# Input-output curve of high-β and thresholdless lasers

The steady photon number of a single-mode laser follows from two balances, one for carriers and one for photons. Eliminating the carriers gives the current as an explicit function of the photon number. From that function we read off the height and position of the kink and the condition under which the curve is a straight line.

## Premises and symbols

- The active region has volume $V$ and a uniform carrier density $N$, so it holds $n = NV$ electron-hole pairs. At transparency the density is $N_0$ and the number is $n_0 = N_0V$.
- $I$ is the current that delivers carriers to the active region, and $q$ is the elementary charge. Leakage past the active region is not counted in $I$.
- Radiative recombination without stimulation has the rate $n/\tau_{sp}$. A fraction $\beta$ of it, with $0<\beta\le 1$, goes into the lasing mode. Nonradiative recombination has the rate $n/\tau_{nr}$. The quantities $\beta$, $\tau_{sp}$ and $\tau_{nr}$ are constants.
- The lasing mode holds $p$ photons on average. They leave the mode at the rate $\gamma p$, where $\gamma$ excludes absorption by the active region.
- Averages of products are replaced by products of averages, and the laser is in a steady state.

The spontaneous rate into the mode is $\beta n/\tau_{sp}$. By the Einstein relation for a single mode, stimulated emission is $p$ times this rate. Absorption is taken as $\beta n_0p/\tau_{sp}$, independent of $n$, so that it cancels stimulated emission at $n=n_0$. The net stimulated rate is therefore linear in the carrier number:

$$R_{st} = \frac{\beta}{\tau_{sp}}(n-n_0)\,p .$$

The rate equations are

$$\frac{dn}{dt} = \frac{I}{q}-\frac{n}{\tau_{sp}}-\frac{n}{\tau_{nr}}-R_{st},\qquad
\frac{dp}{dt} = \frac{\beta n}{\tau_{sp}}+R_{st}-\gamma p .$$

The term $n/\tau_{sp}$ in the first equation already includes spontaneous emission into the mode.

## Step 1: carriers from the photon balance

Setting $dp/dt=0$ and collecting the terms in $n$ gives

$$\frac{\beta n}{\tau_{sp}}(1+p) = \gamma p+\frac{\beta n_0}{\tau_{sp}}p .$$

Define the dimensionless absorption parameter

$$\xi = \frac{\beta n_0}{\gamma\tau_{sp}} = \frac{\beta N_0V}{\gamma\tau_{sp}} .$$

It is the absorption rate per photon in the empty active region divided by the cavity loss rate. The right-hand side becomes $\gamma p(1+\xi)$, hence

$$n = \frac{\gamma\tau_{sp}}{\beta}\,(1+\xi)\,\frac{p}{1+p} .$$

As $p$ grows, $n$ rises towards the ceiling $n_c=\gamma\tau_{sp}(1+\xi)/\beta$. This is the clamping of the carrier number.

## Step 2: current from the carrier balance

Setting $dn/dt=0$ and writing $r=\tau_{sp}/\tau_{nr}$ gives

$$\frac{I}{q} = \frac{n}{\tau_{sp}}\,(1+\beta p+r)-\frac{\beta n_0}{\tau_{sp}}p .$$

The last term equals $\gamma\xi p$. Inserting $n$ from Step 1 yields the input-output curve:

$$\boxed{\,I = \frac{q\gamma}{\beta}\left[\frac{p\,(1+\xi)(1+\beta p+r)}{1+p}-\xi\beta p\right]}$$

## Step 3: one parameter sets the shape

Measure the current in units of $q\gamma$, with $j = I/(q\gamma)$. Over the common denominator $1+p$, the numerator of $j$ is

$$p\left[\frac{(1+\xi)(1+r)}{\beta}+(1+\xi)p-\xi-\xi p\right]
= p\left[\frac{(1+\xi)(1+r)}{\beta}-\xi+p\right].$$

So the curve takes the form

$$j = \frac{p\,(A+p)}{1+p},\qquad A = \frac{(1+\xi)(1+r)}{\beta}-\xi .$$

The parameters $\beta$, $\xi$ and $r$ enter the scaled curve through $A$ alone. Subtracting 1 from $A$ gives

$$A-1 = \frac{(1+\xi)(1-\beta+r)}{\beta}\ \ge 0 .$$

The equation for $j$ is a quadratic in $p$, namely $p^2+(A-j)p-j=0$. Its roots have the product $-j$, so for $j>0$ exactly one is positive:

$$p = \frac{j-A+\sqrt{(j-A)^2+4j}}{2} .$$

Each positive current thus has one steady photon number.

## Step 4: height of the kink

The ratio $j/p=(A+p)/(1+p)$ tends to $A$ for $p\to0$ and to 1 for $p\to\infty$. The two limiting lines are

$$p = \frac{j}{A}\quad\text{(low current)},\qquad p = j\quad\text{(high current)} .$$

On doubly logarithmic axes both have slope 1, and the upper line lies higher by the factor $A$. We call this factor the kink height. For $\xi=0$ and $r=0$ it is

$$A = \frac1\beta .$$

On linear axes the high-current branch approaches $p=j-(A-1)$. Extrapolated to $p=0$, it defines the threshold current

$$I_{th} = q\gamma(A-1),$$

which becomes $q\gamma(1-\beta)/\beta$ for $\xi=r=0$.

## Step 5: position of the kink

Let $A>1$, and define the kink as the point where $\ln p$ rises most steeply with $\ln j$. Differentiating $\ln j=\ln p+\ln(A+p)-\ln(1+p)$ gives

$$\frac{d\ln j}{d\ln p} = 1-\frac{(A-1)\,p}{(1+p)(A+p)}
= 1-\frac{A-1}{1+A+p+A/p} .$$

The steepest rise of $p$ corresponds to the minimum of this expression, and hence to the minimum of $p+A/p$. The inequality of arithmetic and geometric means gives $p+A/p\ge2\sqrt A$, with equality at $p=\sqrt A$. Therefore

$$p_k = \sqrt A,\qquad I_k = q\gamma\,\frac{\sqrt A\,(A+\sqrt A)}{1+\sqrt A} = q\gamma A .$$

At this point $1+A+2\sqrt A=(1+\sqrt A)^2$, so the largest logarithmic slope is

$$\left.\frac{d\ln p}{d\ln I}\right|_k = \frac{1+\sqrt A}{2} .$$

For $\xi=r=0$ the kink lies at $p_k=\beta^{-1/2}$ and $I_k=q\gamma/\beta$. A larger $\beta$ then makes the kink lower and less steep, and moves it to a smaller current.

## Step 6: the thresholdless case

The curve is the straight line $I=q\gamma p$ when $A=1$. Since $1+\xi>0$, the formula for $A-1$ shows that this requires $1-\beta+r=0$. Both $1-\beta$ and $r$ are nonnegative, so both must vanish:

$$\beta=1\quad\text{and}\quad\tau_{nr}\to\infty .$$

The value of $\xi$ does not matter here: every injected pair must then leave as a photon of the lasing mode, and an absorbed photon returns a pair that can emit again.

With nonradiative loss, $\beta=1$ gives $A=1+r(1+\xi)$, which exceeds 1. The kink is then back.

A straight line does not imply that the carrier number is proportional to the current. By Step 1, $n$ still saturates and reaches half of $n_c$ at $p=1$. There, stimulated emission equals spontaneous emission into the mode. On the thresholdless line this point lies at $I=q\gamma$.

## Numerical illustration: buried-heterostructure InP photonic-crystal laser

Consider a model laser whose active region is a small block buried in an InP photonic-crystal slab. All of the following parameters are assumed:

- vacuum wavelength 1550 nm and quality factor $Q=\omega/\gamma$ of 5000
- active block of 1000 nm × 250 nm × 200 nm
- transparency density 10¹⁸ cm⁻³
- $\tau_{sp}$ of 2 ns and $\tau_{nr}$ of 10 ns
- $\beta$ of 0.1

The photon energy is 0.800 eV. It is below the InP band gap of 1.35 eV at 300 K (compiled value, Wing 2021), so the energy of one such photon does not suffice to lift an electron across the gap of the surrounding InP. The model accordingly places the interband absorption in the buried block.

The loss rate is $\gamma=2\pi c/(\lambda Q)$, or 2.43 × 10¹¹ s⁻¹. The block holds $n_0$ = 5.00 × 10⁴ pairs at transparency, which gives $\xi$ = 10.3 and $r$ = 0.2. The kink height is then $A$ = 125.

The kink lies at 11.2 photons and a current of 4.87 × 10⁻⁶ A, with a largest logarithmic slope of 6.09. The extrapolated threshold current is 4.83 × 10⁻⁶ A. The carrier density at the kink is 1.01 × 10¹⁸ cm⁻³, and its ceiling is 1.10 × 10¹⁸ cm⁻³.

The table changes $\beta$, $\tau_{nr}$ or $N_0$ and keeps the other parameters fixed.

| Case | $A$ | $p_k$ | $I_k$ (A) |
|---|---|---|---|
| model laser | 125 | 11.2 | 4.87 × 10⁻⁶ |
| same, $\tau_{nr}\to\infty$ | 103 | 10.1 | 3.99 × 10⁻⁶ |
| same, $\tau_{nr}\to\infty$ and $N_0=0$ | 10.0 | 3.16 | 3.89 × 10⁻⁷ |
| $\beta=1$, $\tau_{nr}$ and $N_0$ as in the model laser | 21.8 | 4.67 | 8.48 × 10⁻⁷ |
| $\beta=1$, $\tau_{nr}\to\infty$ | 1 | no kink | no kink |

The third row shows the ideal height $1/\beta$. In the fourth row all spontaneous emission enters the lasing mode, yet nonradiative loss multiplied by $1+\xi$ leaves a kink of height 21.8. Removing that loss gives the straight line of the last row.

At high current the four input-output curves draw together, whereas at low current each kinked curve runs parallel to the thresholdless line, lower by its factor $A$. The photon number $p$ is plotted against the current $I$ on doubly logarithmic axes for every row of the table except the second, with $\gamma$ fixed at 2.43 × 10¹¹ s⁻¹ and $\tau_{sp}$ at 2 ns. The vertical line marks the kink current $I_k$ of the model laser.

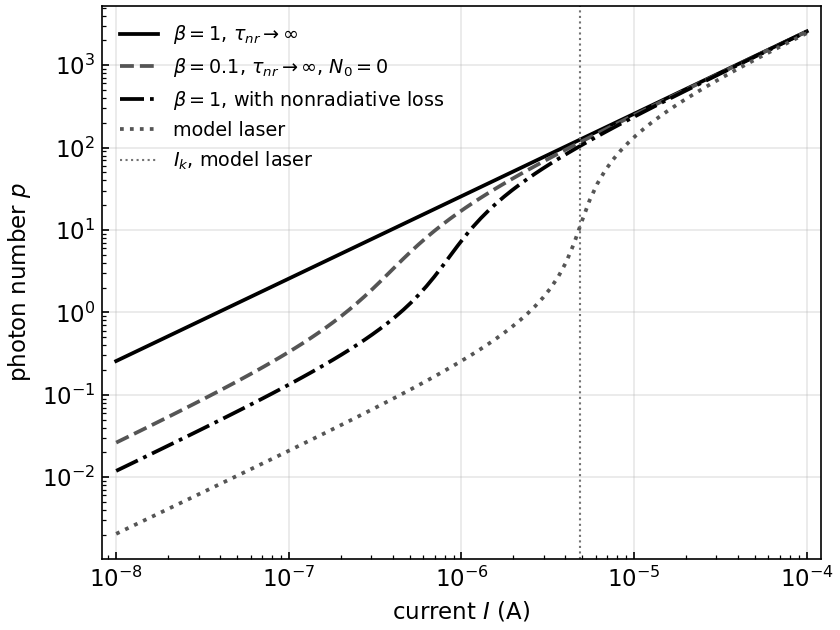

